# Worked problem: squeeze-film touchdown of a polishing coupon

## Statement

A circular test coupon of diameter 25 mm is lowered face down onto the flooded pad of a bench-top polisher. Platen and carrier do not rotate. From $t=0$, when the gap is $h_1$ = 20 µm, a constant net load presses the coupon at mean pressure $P$ = 20 kPa above ambient.

Assumed parameters of the model:

- slurry viscosity $\mu$ = 0.002 Pa s and density $\rho$ = 1000 kg/m³;
- moving mass of coupon and carrier $M$ = 0.5 kg;
- gap that defines touchdown $h_2$ = 2 µm.

Premises:

- Coupon and pad are rigid, smooth, impermeable and parallel.
- The slurry is Newtonian and incompressible, fills the gap and does not slip at either wall.
- The film is thin, $h\ll R$, with $R$ the coupon radius. The inertia of slurry and carrier is neglected.
- The rim is at ambient pressure.

Tasks:

1. Derive the film pressure and the sinking speed.
2. Derive and evaluate the touchdown time.
3. Find the share of that time spent between $2h_2$ and $h_2$, and the touchdown time of a wafer of diameter 300 mm under the same conditions.
4. Check the thin-film and inertia premises against the solution.

## Solution

Conventions: $r$ is the distance from the axis, the pad lies at $z=0$ and the coupon at $z=h(t)$. The sinking speed $V=-dh/dt$ is positive downward. The film pressure $p$ is measured from ambient.

### 1. Pressure and sinking speed

In a thin film without inertia, $p$ is independent of $z$, and the radial velocity $u$ obeys

$$\mu\,\frac{\partial^2u}{\partial z^2}=\frac{dp}{dr}.$$

Integrate twice with $u=0$ at both walls, then across the gap for the outflow $q$ per unit circumference:

$$u=-\frac{z(h-z)}{2\mu}\frac{dp}{dr},\qquad q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{dp}{dr}.$$

The volume displaced inside radius $r$ leaves through the circle of that radius: $2\pi rq=\pi r^2V$. Hence

$$\frac{dp}{dr}=-\frac{6\mu Vr}{h^3},\qquad u=\frac{3rz(h-z)\,V}{h^3}.$$

With $p(R)=0$,

$$p(r)=\frac{3(R^2-r^2)\,\mu V}{h^3}.$$

The film carries the load $F=\pi R^2P$:

$$F=\int_0^R p\,2\pi r\,dr=\frac{3\pi\mu R^4V}{2h^3}.$$

Solve for $V$ and substitute into $p$:

$$V=\frac{2Ph^3}{3\mu R^2},\qquad p(r)=2P\left(1-\frac{r^2}{R^2}\right).\tag{1}$$

At constant load the pressure profile is independent of gap and viscosity, and it peaks at $2P$ on the axis.

With $R$ = 12.5 mm, the load is $F$ = 9.82 N and the peak pressure is 40 kPa. The initial speed is $V_1$ = 341 µm/s.

### 2. Touchdown time

Put $V=-dh/dt$ in (1) and separate variables:

$$t_d=\frac{3\mu R^2}{2P}\int_{h_2}^{h_1}\frac{dh}{h^3},$$

$$\boxed{t_d=\frac{3\mu R^2}{4P}\left(\frac{1}{h_2^2}-\frac{1}{h_1^2}\right)}\tag{2}$$

Call the prefactor $A=3\mu R^2/(4P)$. Its unit is Pa s · m²/Pa = s m².

With $\mu$ = 0.002 Pa s, $R$ = 0.0125 m and $P$ = 20 kPa, the prefactor is $A$ = 1.17 × 10⁻¹¹ s m² = 11.7 s µm².

$t_d$ = 11.7 s µm² × (0.250 − 0.00250) µm⁻² = **2.90 s** for this model.

Inverting (2) for the gap at time $t$ gives

$$h(t)=\frac{h_1}{\sqrt{1+t/\tau}},\qquad \tau=\frac{A}{h_1^2},$$

with $\tau$ = 29.3 ms. The descent runs as follows.

| Gap (µm) | Elapsed time (s) | Speed (µm/s) |
|---|---|---|
| 20 | 0 | 341 |
| 10 | 0.0879 | 42.7 |
| 5 | 0.439 | 5.33 |
| 2 | 2.90 | 0.341 |

By (2), $t_d\to\infty$ as $h_2\to0$. Under these premises the gap does not close in finite time, so touchdown has to be defined at a nonzero gap.

Time $t$ runs from the start of loading to just past touchdown in the plot of the gap $h(t)$, with $P$ = 20 kPa, $\mu$ = 0.002 Pa s and $R$ = 12.5 mm held fixed. Because $V\propto h^3$, a steep initial drop gives way to a long, slow tail. The gap falls from 20 µm to $2h_2$ = 4 µm in 0.703 s, but reaches $h_2$ only at $t_d$ = 2.90 s.

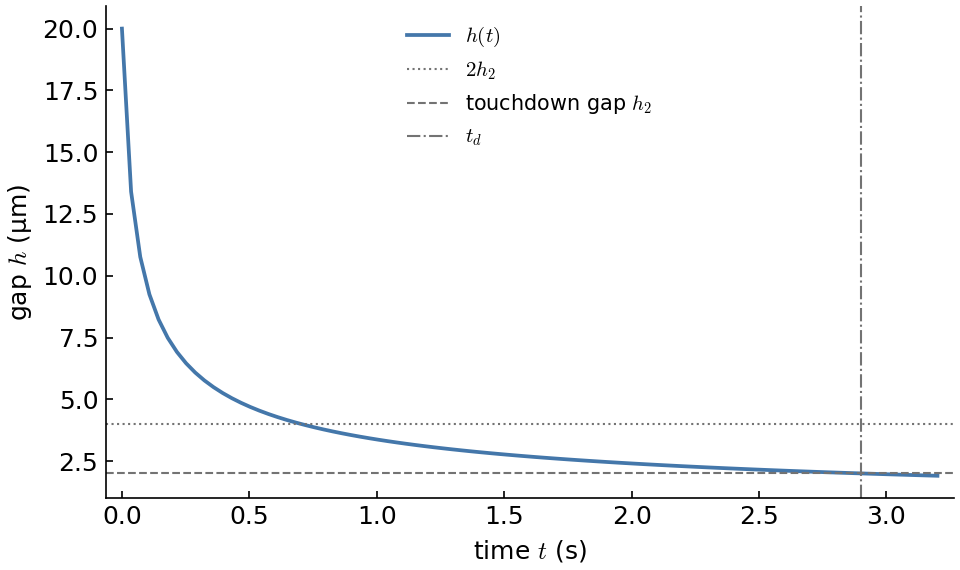

### 3. Last halving and wafer size

Apply (2) between $2h_2$ and $h_2$ and divide by $t_d$:

$$f=\frac{h_2^{-2}-(2h_2)^{-2}}{h_2^{-2}-h_1^{-2}}=\frac{3}{4\left(1-h_2^2/h_1^2\right)}.$$

The last halving takes 75.8 % of the time. Dropping the $h_1$ term in (2) gives the upper bound $A/h_2^2$ = 2.93 s, which exceeds $t_d$ by 1.0 %.

At fixed $P$, $\mu$ and gaps, $t_d\propto R^2$. For the 300 mm wafer the time is longer by a factor of 144, giving **418 s**.

### 4. Check of the premises for the coupon

**Thin film.** The aspect ratio is largest at the start: $h_1/R$ = 0.0016.

**Slurry inertia.** The radial velocity has the scale $U=VR/h$ and changes over the time $h/V$. The inertial terms therefore scale as $\rho UV/h$ and the viscous term as $\mu U/h^2$. Their ratio is

$$\mathrm{Re}=\frac{\rho Vh}{\mu}=\frac{2\rho Ph^4}{3\mu^2R^2}.$$

It is largest at $h_1$, where Re = 0.0034.

**Carrier inertia.** Since $V\propto h^3$, the deceleration is $d^2h/dt^2=3(V^2/h)$. The inertial force relative to the load is $3(V^2/h)(M/F)\propto h^5$. It is largest at $h_1$, where it equals 8.9 × 10⁻⁴.

All three ratios stay below one percent from $h_1$ to $h_2$, so the solution is consistent with the thin-film and inertia premises.